# How roughness weakens reflectance fringes

**Lecturer:** Model AlAs on GaAs as a film in vacuum with assumed real, wavelength-independent indices: $n$ = 3.1 for the film and $n_s$ = 3.8 for the substrate. All results are this model's. The buried interface is flat. The surface height $h$, measured from the mean thickness $d$, is Gaussian with rms $s$ = 5 nm, and $s\ll d$. Light of wavelength $\lambda$ = 633 nm arrives at normal incidence. How do the specular growth fringes respond if we double $s$, double $\lambda$, raise $n$ or double $d$?

**Student:** The buried interface stays flat. Surely only the top reflection suffers?

**Lecturer:** The buried reflection crosses the rough surface twice. Keep two beams, one reflected at each boundary. Take slopes so gentle that each ray enters and leaves at the same height, and roughness changes its phase alone. A bump shortens the first path by $2h$; in the second it replaces $2h$ of vacuum by film. With $q=2\pi/\lambda$, time dependence $e^{-i\omega t}$ and phases referred to the mean surface, the local amplitude is

$$r=a\,e^{-2iqh}+b\,e^{2iq[nd+(n-1)h]},$$

where the Fresnel coefficients give

$$a=\frac{1-n}{1+n},\qquad b=(1-a^2)\,\frac{n-n_s}{n+n_s}.$$

For a spot covering many correlation lengths, a narrow specular detector measures $|\langle r\rangle|^2$. Use the Gaussian average $\langle e^{ikh}\rangle=e^{-k^2s^2/2}$ and write $x=2q^2s^2$:

$$|\langle r\rangle|^2=a^2e^{-2x}+b^2e^{-2(n-1)^2x}+2abF\cos(2qnd),$$

$$F=\exp\{-2q^2s^2[1+(n-1)^2]\}.$$

So $F$ is the fringe amplitude relative to that of the same film when smooth.

**Student:** Then twice the roughness gives twice the loss?

**Lecturer:** The exponent goes as $(s/\lambda)^2$. Doubling $s$ turns $F$ into $F^4$, nearly quadrupling our small loss $1-F$. Doubling $\lambda$ gives $F^{1/4}$, about a quarter of the loss. Raising $n$ increases the buried beam's phase spread, so $F$ falls. Thickness drops out, as long as the same-height premise holds. Calculation gives:

| Change | $F$ | Loss (%) |
|---|---|---|
| None | 0.9737 | 2.63 |
| $s$ doubled | 0.8989 | 10.1 |
| $\lambda$ doubled | 0.9934 | 0.664 |
| $n$ raised to an assumed 3.4 | 0.9672 | 3.28 |
| $d$ doubled | 0.9737 | 2.63 |

**Student:** But the missing light is merely scattered. I would open the aperture and recover the fringes.

**Lecturer:** They would weaken further. By Parseval's theorem, collecting all reflected light measures

$$\langle|r|^2\rangle=a^2+b^2+2ab\,e^{-n^2x}\cos(2qnd),$$

because the beams' local phase difference is $2qn(d+h)$. Now $n^2$ exceeds $1+(n-1)^2$ by $2(n-1)>0$, so the loss rises from 2.63% to 4.62%. The scattered light you added carries fringes in antiphase with the specular ones.

**Student:** Back to the narrow detector, then. Its mean signal falls too. Does contrast really drop by the factor $F$?

**Lecturer:** No. Define contrast $V$ as fringe amplitude divided by mean signal. Our specular formula gives

$$V=\frac{2\rho}{1+\rho^2},\qquad \rho=\left|\frac ba\right|e^{-n(n-2)x}.$$

For $\rho<1$, $V$ increases with $\rho$. Here $|b/a|$ = 0.146 and $n>2$, so roughness lowers both. At the original settings the contrast falls by 1.60% of its smooth value, less than the fringe amplitude's 2.63%.

The plot below shows the specular contrast and the two fringe amplitudes against $s$, each divided by its smooth-film value, for $n$ = 3.1, $n_s$ = 3.8 and $\lambda$ = 633 nm. All three losses start out proportional to $s^2$, and their order stays the same as the roughness grows. The contrast falls most slowly, the specular amplitude $F$ faster, and the amplitude $e^{-n^2x}$ for all reflected light fastest.

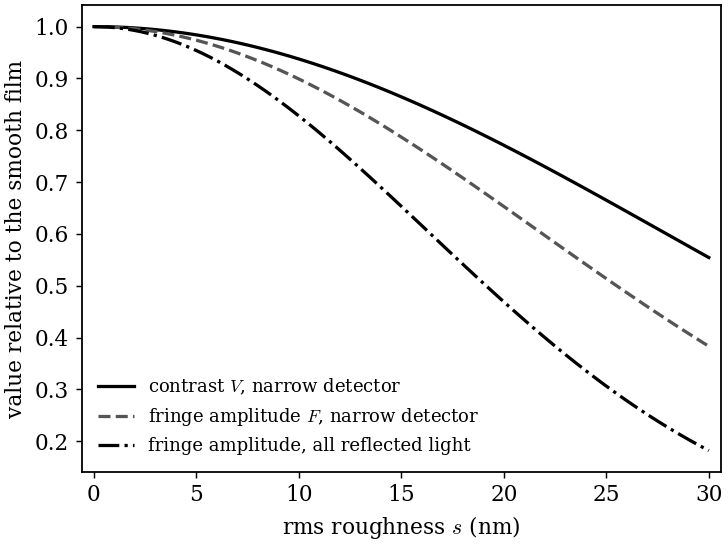

